# History effect in gate delay: limits and scaling

## Statement

An n-channel pass transistor on a fully depleted film has its gate at the supply $V_{DD}$, its source raised to the potential $V_S\ge0$ and its substrate grounded. Charge stored in the floating body changes the body voltage $V_B$ by $\Delta V_B$ between the first switching and a later one. The premises are:

1. The delay is $\tau=KV_{DD}/U^a$, where $U=V_{DD}-V_S-V_T>0$ is the overdrive. The constants $K$ and $a>0$ do not depend on the body state.
2. The threshold $V_T$, measured from the source, is linear in $V_{BS}=V_B-V_S$, with $\lambda=-dV_T/dV_{BS}$ at fixed supply.
3. Both events have the same $V_{DD}$ and $V_S$, and the stored charge is constant during each.

Let $U_1$ be the overdrive at the first switching and $D=\lambda\Delta V_B$ the threshold reduction. The fractional change of delay is

$$\delta=\frac{\tau_2}{\tau_1}-1=(1+x)^{-a}-1,\qquad x=\frac{D}{U_1}>-1.\tag{1}$$

For $(a+1)\lvert x\rvert\ll1$ this becomes

$$\delta\simeq-\frac{a\lambda\,\Delta V_B}{V_{DD}-V_S-V_T},\tag{2}$$

with $V_T$ taken at the first switching. A grounded source gives $-a\lambda\Delta V_B/(V_{DD}-V_T)$.

The gate oxide, film and buried oxide have capacitances per area $C_{ox}=\epsilon_{ox}/t_{ox}$, $C_{si}=\epsilon_{si}/t_{si}$ and $C_{box}=\epsilon_{ox}/t_{box}$, where $\epsilon$ denotes permittivity and $t$ thickness. For the one-dimensional film treated below,

$$\lambda=\frac{C_{si}}{C_{ox}},\qquad U_1=U_0-nV_S,\qquad n=1+\frac{\lambda r}{1+r},\qquad r=\frac{C_{box}}{C_{si}}.\tag{3}$$

Here $U_0=V_{DD}-V_{T0}$, and $V_{T0}$ is the first-switching threshold at $V_S=0$. For $D>0$ the regimes are as follows, with $\Delta Q$ the difference in stored charge per area.

| Parameter | Small | Large | Crossover |
|---|---|---|---|
| $x$ | $\delta\simeq-ax$ | $\delta\simeq-1+x^{-a}$ | $x=1$ |
| $a$ | $\delta\simeq-a\ln(1+x)$ | $\delta\to-1$ | $a\ln(1+x)=1$ |
| $V_S$ | $x\simeq D/U_0$ | $\delta\to-1$ as $U_1\to0$ | $V_S=(U_0-D)/n$ |
| $V_{DD}$ | $\delta\to-1$ as $U_1\to0$ | $\delta\simeq-aD/V_{DD}$ | $V_{DD}=V_{T0}+nV_S+D$ |
| $t_{si}$ at fixed $\Delta Q$ | $D\simeq\Delta Q/C_{ox}$ | $D\propto1/t_{si}$ | $r=1$ |

## Proof

### Coupling of body and threshold

Take a film with fixed depletion charge, no electron charge at threshold, and stored holes forming a sheet $Q$ at the back interface. Since the volume charge is fixed, changes of potential are linear across the film. Gauss's law at the front and back interfaces, with potentials $\psi_f$ and $\psi_b$ and gate voltage $V_G$, gives

$$C_{ox}(dV_G-d\psi_f)=C_{si}(d\psi_f-d\psi_b),$$

$$C_{si}(d\psi_b-d\psi_f)+C_{box}\,d\psi_b=dQ.$$

Define threshold by a fixed value of $\psi_f-V_S$, and define $V_B$ as $\psi_b$ at threshold. Then $d\psi_f=dV_S$ and $dV_G=dV_S+dV_T$. The first equation becomes $dV_T=-(C_{si}/C_{ox})\,dV_{BS}$, which establishes premise 2 and the value of $\lambda$. The second gives

$$dV_B=\frac{dV_S}{1+r}+\frac{dQ}{C_{si}+C_{box}}.\tag{4}$$

At constant $Q$ the threshold therefore rises by $\lambda r/(1+r)$ per unit of source voltage, which completes (3).

### Dimensional analysis

The pure number $\delta$ is built from $K$, $a$, $V_{DD}$, $U_1$ and $D$. No other member of this list can cancel the time dimension of $K$, so $K$ drops out. The three voltages form two ratios, $D/U_1$ and $V_{DD}/U_1$. The later overdrive is $U_1+D$, and the prefactor $V_{DD}$ cancels in

$$\frac{\tau_2}{\tau_1}=\left(\frac{U_1}{U_1+D}\right)^a.$$

This removes the second ratio and proves (1).

Multiplying $V_{DD}$, $V_S$, $V_{T0}$ and $\Delta V_B$ by a common factor leaves $\delta$ unchanged. So does multiplying the three thicknesses by a common factor at fixed values of these voltages. Dividing $V_{DD}$, $V_S$ and $V_{T0}$ by $\kappa$ at fixed $D$ multiplies $x$ by $\kappa$.

## Limits and crossovers

### Body-voltage difference

The binomial series in $x$ and in $1/x$ are

$$\delta=-ax\left[1-\frac{a+1}{2}x+O(x^2)\right],\qquad\lvert x\rvert<1,$$

$$\delta=-1+x^{-a}\left[1-\frac ax+O(x^{-2})\right],\qquad x>1.\tag{5}$$

The first proves (2). Their ranges meet at $x=1$, where the overdrive doubles and $\delta=2^{-a}-1$. For a negative body difference the delay ratio diverges as $x\to-1$, where the later overdrive vanishes.

Taylor's theorem gives the error of the linear law:

$$\delta+ax=\tfrac12a(a+1)\,x^2(1+\xi)^{-a-2},$$

with $\xi$ between $0$ and $x$. The right side is positive, so (2) overstates a speed-up and understates a slow-down. For $x>0$ the error is below a fraction $\eta$ of $ax$ whenever $x\le2\eta/(a+1)$.

### Exponent

Put $L=\ln(1+x)$, so that $\delta=e^{-aL}-1$. For $a\lvert L\rvert\ll1$, $\delta=-aL\,(1-aL/2+\dots)$. For $aL\gg1$, $\delta$ lies above $-1$ by the exponentially small amount $e^{-aL}$. The crossover is $aL=1$.

### Source voltage and supply

Let $x_0=D/U_0$ and $s=nV_S/U_0<1$. Then $x=x_0/(1-s)$, so raising the source enlarges $\lvert\delta\rvert$. For small $s$,

$$\delta=(1+x_0)^{-a}-1-\frac{a\,x_0\,s}{(1+x_0)^{a+1}}+O(s^2).$$

For a large supply put $V_c=V_{T0}+nV_S$ and expand $x=D/(V_{DD}-V_c)$ in $1/V_{DD}$:

$$\delta=-\frac{aD}{V_{DD}}\left[1+\frac{V_c-(a+1)D/2}{V_{DD}}+\dots\right].$$

The opposite limits, $s\to1$ and $V_{DD}\to V_c$, both send $U_1$ to zero. For $D>0$, (5) then gives $\delta=-1+(U_1/D)^a(1-aU_1/D+\dots)$. Setting $U_1=D$ yields the two tabulated crossovers. The source crossover lies at positive $V_S$ if $D<U_0$.

### Layer thicknesses

At fixed $\Delta V_B$ and $U_1$,

$$x=\frac{t_c}{t_{si}},\qquad t_c=\frac{\epsilon_{si}}{\epsilon_{ox}}\,\frac{\Delta V_B}{U_1}\,t_{ox}.$$

For $\Delta V_B>0$, films much thicker than $t_c$ follow the small-$x$ series and films thinner than $t_c$ follow (5).

At fixed $\Delta Q$, (4) gives instead

$$D=\frac{\Delta Q}{C_{ox}(1+r)}.$$

A thin film or thick buried oxide ($r\ll1$) has $D=(\Delta Q/C_{ox})(1-r+\dots)$ and $n=1+\lambda r(1-r+\dots)$. For $r\gg1$, with the film still fully depleted, $D=(\Delta Q/rC_{ox})(1-1/r+\dots)$ and $n=1+\lambda(1-1/r+\dots)$. The crossover $r=1$ lies at $t_{si}=\epsilon_{si}t_{box}/\epsilon_{ox}$.

Thinning the film thus raises $D$ without bound at fixed body-voltage difference, but toward the limit $\Delta Q/C_{ox}$ at fixed charge difference. In both cases $D\propto t_{ox}$.

### A source that rises during the event

Replace the fixed source by a load capacitance $C_L$, charged from $0$ to $V_S$ by a current $kU^a$ with constant $k$ and $a>1$. By (4), $\Delta V_B$ is the same at each intermediate source voltage $V$. The charging time is

$$\tau=\frac{C_L}{k}\int_0^{V_S}\frac{dV}{(U_0+D-nV)^a},$$

with $D=0$ for the first event. With $w=1-s$ and $x_0>-w$, integration gives the fractional change

$$\delta_p=\frac{(w+x_0)^{1-a}-(1+x_0)^{1-a}}{w^{1-a}-1}-1.\tag{6}$$

For $\lvert x_0\rvert\ll w$,

$$\delta_p\simeq-ax_0G,\qquad G=\frac{a-1}{aw}\,\frac{1-w^a}{1-w^{a-1}}.$$

The factor $G$ is the mean of $1/(1-\sigma)$ over $0<\sigma<s$ with weight $(1-\sigma)^{-a}$, so $1<G<1/w$. A small swing gives $G=1+s/2+O(s^2)$. As $w\to0$, $G=\frac{a-1}{aw}(1+w^{a-1}+\dots)$.

## Numbers for a pass transistor

Take a supply of 1.0 V, a source at 0.4 V and a body difference of 0.3 V. The model device has these assumed parameters:

- exponent $a$ = 1.3 and threshold $V_{T0}$ = 0.35 V;
- gate oxide 1 nm, film 15 nm and buried oxide 25 nm;
- relative permittivities 12 for the film and 4 for both oxides.

For this model $\lambda$ = 0.200, $r$ = 0.200, $n$ = 1.03 and $D$ = 60 mV. The body difference corresponds to 1.59 × 10¹² stored holes per cm². The table compares fixed source voltages, and its last column reverses the sign of $\Delta V_B$ at the same $U_1$.

| $V_S$ (V) | $U_1$ (V) | $x$ | Linear law (2), % | Full law (1), % | Full law, reversed sign, % |
|---|---|---|---|---|---|
| 0 | 0.650 | 0.0923 | −12 | −10.8 | 13.4 |
| 0.2 | 0.443 | 0.135 | −17.6 | −15.2 | 20.8 |
| 0.4 | 0.237 | 0.254 | −33.0 | −25.5 | 46.2 |
| 0.5 | 0.133 | 0.450 | −58.5 | −38.3 | 118 |

Raising the source from ground to 0.4 V multiplies the fractional speed-up by 2.35. At that source voltage the error bound with $\eta$ = 0.1 covers body differences up to 0.103 V, which the given difference exceeds.

The device lies on the small-$x$ side of the crossover. Changing one quantity at a time, it reaches $x=1$ at a source voltage of 0.571 V, a supply of 0.823 V, or a film thickness of 3.80 nm at fixed $U_1$ and $\Delta V_B$. The film is thinner than the 75 nm at which $r=1$.

If the source instead rises from $0$ to 0.4 V during the event, $G$ = 1.77 and (6) gives a delay change of −17.7 %. This lies between the −10.8 % of a grounded source and the −25.5 % of a source held at the final voltage.

The plot below shows the fractional speed-up against $V_S$ for the model device at $V_{DD}$ = 1.0 V and $\Delta V_B$ = 0.3 V. The linear law (2) is close to the full law (1) near a grounded source, but it has already passed the limit $\delta=-1$ when the crossover $x=1$ is reached at 0.571 V. For a source that rises from $0$ to $V_S$ during the event, the speed-up $-\delta_p$ starts from the same grounded-source value as the full law and grows more slowly.

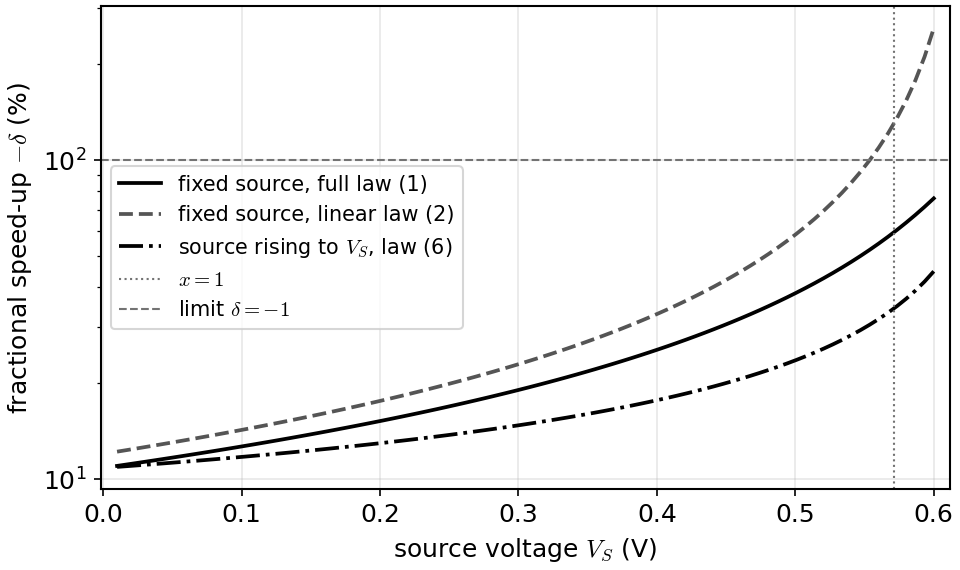

